Dear Clara,

Two voltage drops from your tungsten anneal are enough to find both the amount of gas in the closed furnace and the rate at which oxygen leaks into it. The readings below are made for this exercise and rounded as data are. Both runs start from the same fill of hydrogen with a little water. In run A the leak is shut and you inject a known dose of O₂. In run B you inject nothing and open the leak for a known time.

| Quantity | Value | Standard error |
|---|---|---|
| Temperature $T$ of gas and sensor | 1100 K | taken as exact |
| Initial water fraction $y_0$ | 100 ppm | 5 ppm |
| Run A: dose $d$ of O atoms | 30 µmol | taken as exact |
| Run A: voltage drop $D_A$ | 43.4 mV | 0.2 mV |
| Run B: leak time $t$ | 600 s | taken as exact |
| Run B: voltage drop $D_B$ | 22.3 mV | 0.2 mV |

**Premises**

Let $N=n_{\mathrm{H_2}}+n_{\mathrm{H_2O}}$ and $y=n_{\mathrm{H_2O}}/N$, with ppm meaning millionths of $y$. The gas is ideal and stays at equilibrium at fixed $T$. The tungsten and the walls exchange no oxygen with it, and free O₂ is left out of the oxygen balance. The leak brings in O₂, with or without inert gas, but no hydrogen or water. I count oxygen in atoms and write $p_{\mathrm{O_2}}$ relative to the standard pressure.

**How the gas buffers oxygen**

For $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$ with equilibrium constant $K$,

$$\ln p_{\mathrm{O_2}}=2\ln\frac{y}{1-y}-2\ln K .$$

Each added O atom turns one H₂ into one H₂O. So $N$ stays fixed, $dy=dn_{\mathrm O}/N$, and

$$\frac{d\ln p_{\mathrm{O_2}}}{dn_{\mathrm O}}=\frac{2}{N\,y(1-y)} .$$

Its inverse, $\beta=N\,y(1-y)/2$, is the buffer strength. Since $y(1-y)=\tfrac14-(y-\tfrac12)^2$, the sensitivity is least at $y=\tfrac12$, where it equals $8/N$.

**From voltage to composition**

The sensor obeys Nernst's law, $E=(RT/4F)\ln(p_{\mathrm{ref}}/p_{\mathrm{O_2}})$, with a constant reference pressure. A drop $D=E_{\text{before}}-E_{\text{after}}$ therefore gives

$$x\equiv\frac{2FD}{RT}=\ln\frac{y(1-y_0)}{y_0(1-y)},\qquad y=\frac{y_0e^{x}}{1-y_0+y_0e^{x}} .$$

$K$ has cancelled. Your drops give $x_A=$ 0.916 and $x_B=$ 0.471, hence final water fractions $y_A=$ 250 ppm and $y_B=$ 160 ppm.

**The two unknowns**

The oxygen balances of the two runs are $d=N(y_A-y_0)$ and $Lt=N(y_B-y_0)$, where $L$ is the leak rate in O atoms. Thus

$$N=\frac{d}{y_A-y_0},\qquad L=\frac{d}{t}\,\frac{y_B-y_0}{y_A-y_0} .$$

The furnace holds $N=$ 0.200 mol of gas, and the leak is $L=$ 20.0 nmol/s. The O₂ molecules enter at half that rate.

The finite steps matter. Had you kept the initial buffer strength $\beta_0=N y_0(1-y_0)/2$ throughout run B, you would have found $2\beta_0x_B/t=$ 15.7 nmol/s, which is too low. The buffer strengthens as water forms, because $y(1-y)$ grows with $y$ below one half.

The voltage drop $D_B$ is varied in the plot of the inferred leak rate, with $T=$ 1100 K, $y_0=$ 100 ppm, $t=$ 600 s and $N=$ 0.200 mol held fixed. The full balance and the estimate with constant $\beta_0$ agree for small drops, but the estimate falls further and further below as the drop grows.

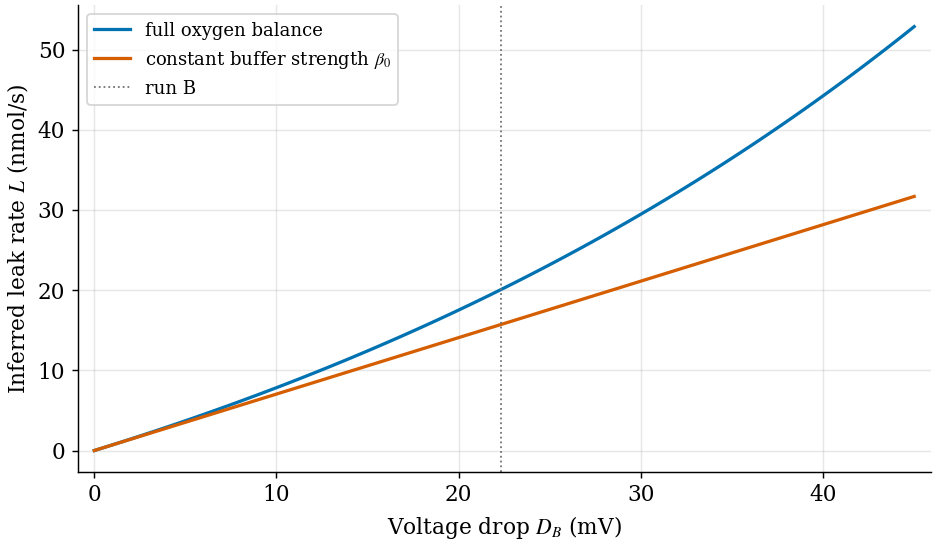

**How the errors carry through**

Differentiating the sensor relation gives, for either run,

$$dy=y(1-y)\left[dx+\frac{dy_0}{y_0(1-y_0)}\right].$$

With $g_i=y_i(1-y_i)/(y_i-y_0)$ for $i=A,B$, the balances then yield

$$d\ln N=-\frac{1-y_0-y_A}{1-y_0}\,\frac{dy_0}{y_0}-g_A\,dx_A,$$

$$d\ln L=\frac{y_A-y_B}{1-y_0}\,\frac{dy_0}{y_0}+g_B\,dx_B-g_A\,dx_A .$$

The water reading is common to both runs, so its error largely cancels in $L$: the prefactor is 9.0 × 10⁻⁵, against a magnitude of 1.00 in $N$. The same happens in the initial buffer strength:

$$d\ln\beta_0=\frac{y_A-y_0}{1-y_0}\,\frac{dy_0}{y_0}-g_A\,dx_A .$$

I take the three measured errors as independent and add their first-order contributions in quadrature, with $s_x=2Fs_D/(RT)$ for each voltage drop, where $s_D$ is its standard error.

| Inferred quantity | Value | Relative standard error |
|---|---|---|
| $N$ | 0.200 mol | 5.0 % |
| $L$ | 20.0 nmol/s | 1.3 % |
| $\beta_0$ | 10.0 µmol | 0.70 % |

A better hygrometer would therefore sharpen $N$, while $L$ calls for better voltage readings. At $y=\tfrac12$ the same $N$ would give a buffer strength $N/8=$ 25.0 mmol, which is 2500 times $\beta_0$. For the same small oxygen dose, your nearly dry hydrogen shifts in $\ln p_{\mathrm{O_2}}$ by that factor more.